# How far can a Kissinger plot be trusted for a Ga-Sb memory alloy with JMAK exponent above 1?

I am modelling a Ga-Sb phase-change alloy meant for high-temperature retention. The amorphous film is heated at a constant rate $Q$, and I take the temperature $T_p$ at which crystallisation runs fastest. A plot of $\ln(Q/T_p^2)$ against $1/T_p$ should then give the activation energy. The derivations I find assume first-order kinetics, but my model uses JMAK kinetics with $n=3$. What does the exponent change, how do $Q$, $K_0$, $E$, $n$ and the starting temperature enter, and how much of the error reaches the retention time?

---

## Answer

For first-order kinetics the relation

$$\ln\frac{Q}{T_p^2}=\ln\frac{K_0k}{E}-\frac{E}{kT_p}$$

is exact. For JMAK kinetics the right-hand side gains a term $-2(1-1/n^2)\,kT_p/E$ to leading order. The slope changes only at second order in $kT_p/E$.

### Premises and the exact peak condition

Let $T=T_0+Qt$ and $K=K_0e^{-E/kT}$, with $k$ the Boltzmann constant. The crystallised fraction is

$$x=1-e^{-\theta^n},\qquad \theta=\int_0^t K\,dt',\qquad n\ge1,$$

with constant $n$, $K_0$ and $E$. The peak is the interior maximum of $dx/dt=nK\theta^{n-1}e^{-\theta^n}$. Setting the time derivative of its logarithm to zero gives

$$\frac{EQ}{kT^2}+\frac{(n-1)K}{\theta}-nK\theta^{n-1}=0 .$$

Define $\kappa=kT^2K/(EQ)$. Division by $K$ turns the condition into

$$n\theta^{n-1}-\frac{n-1}{\theta}-\frac1\kappa=0 .$$

The left side rises strictly with $T$, so there is at most one peak.

Now write $u=E/kT$ and $u_0=E/kT_0$. Integrating $K$ over temperature gives $\theta=\kappa h$, where

$$h=g(u)-\varepsilon,\qquad g(u)=\int_0^\infty\frac{e^{-s}\,ds}{(1+s/u)^2},\qquad \varepsilon=\Big(\frac{u}{u_0}\Big)^2e^{-(u_0-u)}g(u_0).$$

Inserting $1/\kappa=h/\theta$ in the peak condition yields

$$\theta_p^n=1-\frac{1-h}{n},\qquad \kappa_p=\frac1h\Big[1-\frac{1-h}{n}\Big]^{1/n}.$$

The definition of $\kappa$ then gives, with no approximation,

$$\ln\frac{Q}{T_p^2}=\ln\frac{K_0k}{E}-\frac{E}{kT_p}-\ln\kappa_p .$$

For $n=1$ the bracket equals $h$, so $\kappa_p=1$ and the Kissinger relation is exact for any $T_0$ below the peak.

### Dimensional analysis

The quantities $T_p$, $T_0$, $E/k$, $Q$ and $K_0$ contain two dimensions, temperature and time. They form three groups: $u_p=E/kT_p$, $u_0$ and

$$\Lambda=\frac{K_0E}{kQ}.$$

Hence $u_p$ is a function of $\Lambda$, $u_0$ and $n$. For a low start, $\varepsilon\to0$, and the exact relation becomes

$$u_p^2e^{u_p}\kappa_p=\Lambda .$$

Raising $K_0$ by a factor therefore has the same effect on $T_p$ as lowering $Q$ by that factor. The local power law is

$$\frac{d\ln T_p}{d\ln Q}=\frac{1}{u_p+2+d\ln\kappa_p/d\ln u_p}.$$

### Large $\Lambda$: high barrier, slow heating or large prefactor

Expanding the integrand of $g$ in $s/u$ gives $g=1-2/u+6/u^2-\dots$, and so

$$\ln\kappa_p=\frac{2}{u_p}\Big(1-\frac1{n^2}\Big)-\frac{1}{u_p^2}\Big(4-\frac6{n^2}+\frac2{n^3}\Big)+\dots$$

This vanishes as $u_p\to\infty$, which is why every fixed $n$ leads to the same leading-order relation.

The exact correction for $n=3$ lies between the one-term and two-term expansions, and all three approach the $n=1$ value of zero as $u_p$ grows. The plot shows $\ln\kappa_p$ against $u_p$ for a low start, with $\varepsilon=0$.

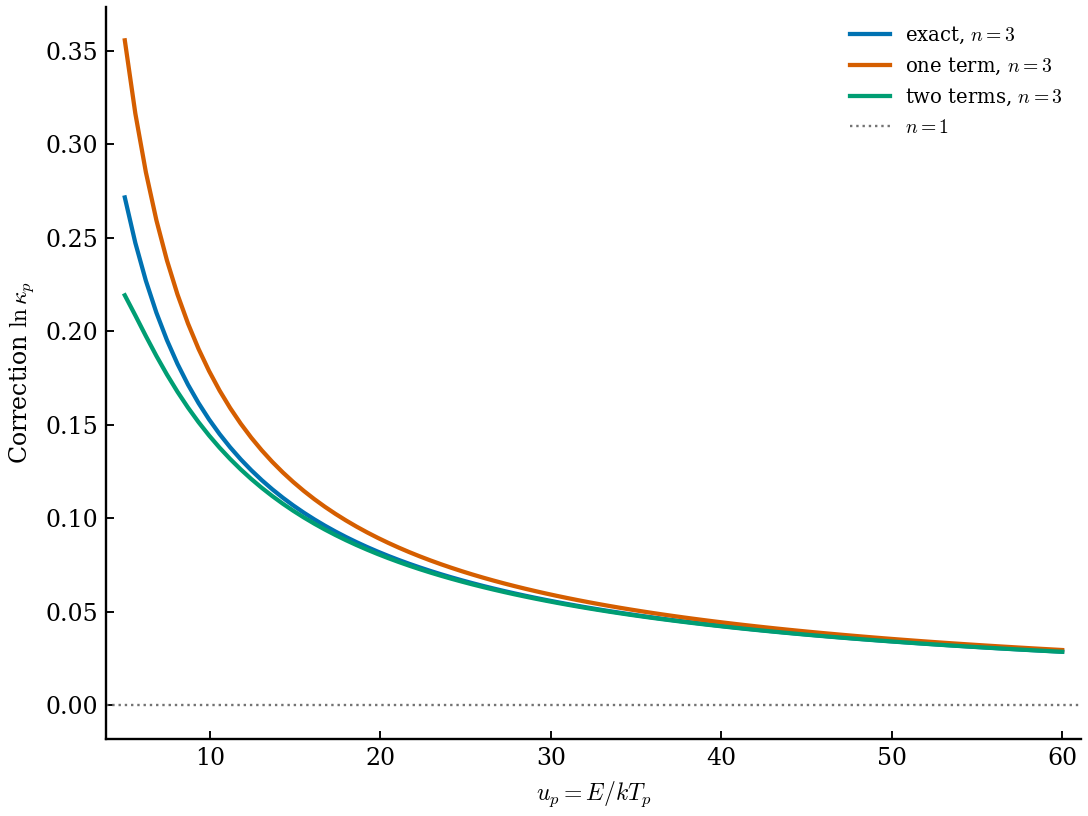

For $n=1$ the peak equation is solved by the Lambert function, $u_p=2W(\sqrt\Lambda/2)$. With $L=\ln\Lambda$,

$$u_p\simeq L-2\ln L+\frac{4\ln L}{L}.$$

Thus $T_p$ grows logarithmically with $Q$, and at fixed $K_0$ and $Q$ it grows as $E/\ln\Lambda$. For $n>1$, write $c=1-1/n^2$. The term $\ln\kappa_p\simeq2c/u_p$ lowers $u_p$ by the same amount to leading order, so the peak moves up by

$$\Delta T_p\simeq\frac{2c\,T_p}{u_p^2}.$$

**Slope.** Take two peaks at $u_a$ and $u_b$. The leading correction $-2c/u$ changes the secant slope of the plot, and the apparent energy is

$$E_{\rm app}\simeq E\Big(1-\frac{2c}{u_au_b}\Big).$$

### Small $\Lambda$: low barrier, fast heating or small prefactor

Here $kT_p\gg E$, a formal limit of the rate law. For $n=1$, expanding $u_pe^{u_p/2}=\sqrt\Lambda$ gives

$$T_p\simeq\sqrt{\frac{EQ}{kK_0}}+\frac{E}{2k}.$$

For $n>1$, $g\simeq u$ tends to zero and $\theta_p$ tends to $a=(1-1/n)^{1/n}$. To find the next term, use $\theta=\Lambda(1/u-1+\ln u+\gamma+\dots)$, with $\gamma$ Euler's constant, and $\theta_p\simeq a[1+u/(n(n-1))]$. Then

$$T_p\simeq\frac{aQ}{K_0}+\frac Ek\Big[\ln\frac a\Lambda+1-\gamma+\frac1{n(n-1)}\Big].$$

The leading term contains no $E$: the rate constant has saturated at $K_0$.

**Crossover.** I define it as the point where the exponent $d\ln T_p/d\ln Q$ is half its small-$\Lambda$ limit.

- For $n=1$ the limit is $1/2$. The crossover lies at $u_p=2$, or $\Lambda=4e^2$.
- For $n=3$ the limit is 1. The crossover lies at $u_p=$ 0.589.

If $n$ is barely above 1, the square-root law survives in the window $n-1\ll u_p\ll1$ and gives way to the linear law near $u_p=n-1$.

### Exponent: $n$ near 1 and $n$ large

At large $u_p$ the leading correction has two simple ends:

- $n\to1$: $\ln\kappa_p\simeq4(n-1)/u_p$.
- $n\to\infty$: $\ln\kappa_p\simeq(2/u_p)(1-1/n^2)$, which saturates at $2/u_p$.

It reaches half its saturated value at $n=\sqrt2$. An exponent of 3 is therefore on the saturated side.

### Starting temperature and very slow heating

When $1-g$ and $\varepsilon$ are both small,

$$\ln\kappa_p\simeq c\Big(\frac2{u_p}+\varepsilon\Big).$$

A low start makes $\varepsilon$ exponentially small. The two contributions are equal at $\varepsilon=1-g(u_p)$. For $T_p-T_0\ll T_p$ and large $u_p$, this means

$$T_p-T_0\simeq\frac{kT_p^2}{E}\ln\frac{E}{2kT_p}.$$

At fixed $T_0$, slow heating has its own scale,

$$Q_0=\frac{kT_0^2}{E}K(T_0).$$

For $n=1$ an interior peak exists only if $Q>Q_0$; otherwise the rate falls from the start. For $n>1$ the peak survives and becomes isothermal as $q=Q/Q_0\to0$. Expanding $\theta$ and the peak condition to first order in $q$ gives

$$T_p-T_0\simeq\frac{aQ}{K(T_0)}\Big\{1+aq\Big[\frac1{n(n-1)}-\frac12\Big]\Big\}.$$

The crossover to the Kissinger regime is set by $q\sim1$.

### Numbers for a model Ga-Sb alloy

I assume $E=$ 2.5 eV, $K_0=$ 10²² s⁻¹ and $n=$ 3. These are model parameters, so the results below belong to the model. The film starts cold enough to set $\varepsilon=0$ in the table, which solves the peak equation numerically.

| $Q$ (K/s) | $T_p$, $n=1$ (K) | $T_p$, $n=3$ (K) | Exact shift (K) | $2cT_p/u_p^2$ (K) |
|---|---:|---:|---:|---:|
| 0.1 | 525.45 | 525.73 | 0.286 | 0.307 |
| 100 | 597.41 | 597.83 | 0.417 | 0.451 |
| 10⁵ | 691.62 | 692.26 | 0.640 | 0.701 |

In all three rows the leading estimate agrees with the exact shift to within 15 percent.

**Where the limits lie.** The $n=1$ crossover to the square-root law would require $Q=$ 9.82 × 10²⁴ K/s, with $T_p=E/2k=$ 1.45 × 10⁴ K. At the other end, a start at 300 K gives $Q_0=$ 3.12 × 10⁻²⁰ K/s. All three table rates lie between these two scales.

For an $n=3$ peak at 525.7 K, the starting temperature matters as much as the finite barrier when $T_0=$ 496.7 K, which is 29.0 K below the peak.

**Activation energy.** The first two $n=3$ peaks give $E_{\rm app}=$ 2.4985 eV. This is 1.5 meV below the assumed energy.

**Retention.** Let failure mean a crystallised fraction $x_r=$ 0.01 after $t_r=$ 3 × 10⁸ s at constant temperature $T_r$. From the JMAK law,

$$T_r=\frac{E}{k\ln(K_0t_r/\theta_r)},\qquad \theta_r=[-\ln(1-x_r)]^{1/n},$$

which gives $T_r=$ 404.6 K. Now extrapolate the Kissinger line through the first two $n=3$ peaks to this temperature. With $u_r=E/kT_r$, linear extrapolation of the correction $-2c/u$ gives

$$\ln\frac{K_{\rm app}(T_r)}{K(T_r)}\simeq-\frac{2c\,(u_a+u_b-u_r)}{u_au_b}.$$

The numerical extrapolation gives −0.0216 for this logarithm. Using the same $\theta_r$, the plot overestimates the retention time by 2.2 percent. The slope and intercept errors partly cancel here, because $0<u_r<u_a+u_b$.

Within this model, then, you can use the ordinary Kissinger plot for $n=3$ and correct it with $\ln\kappa_p$ if a retention error of that size matters. The exponent must still enter $\theta_r$, where it converts the fitted rate constant into a failure time.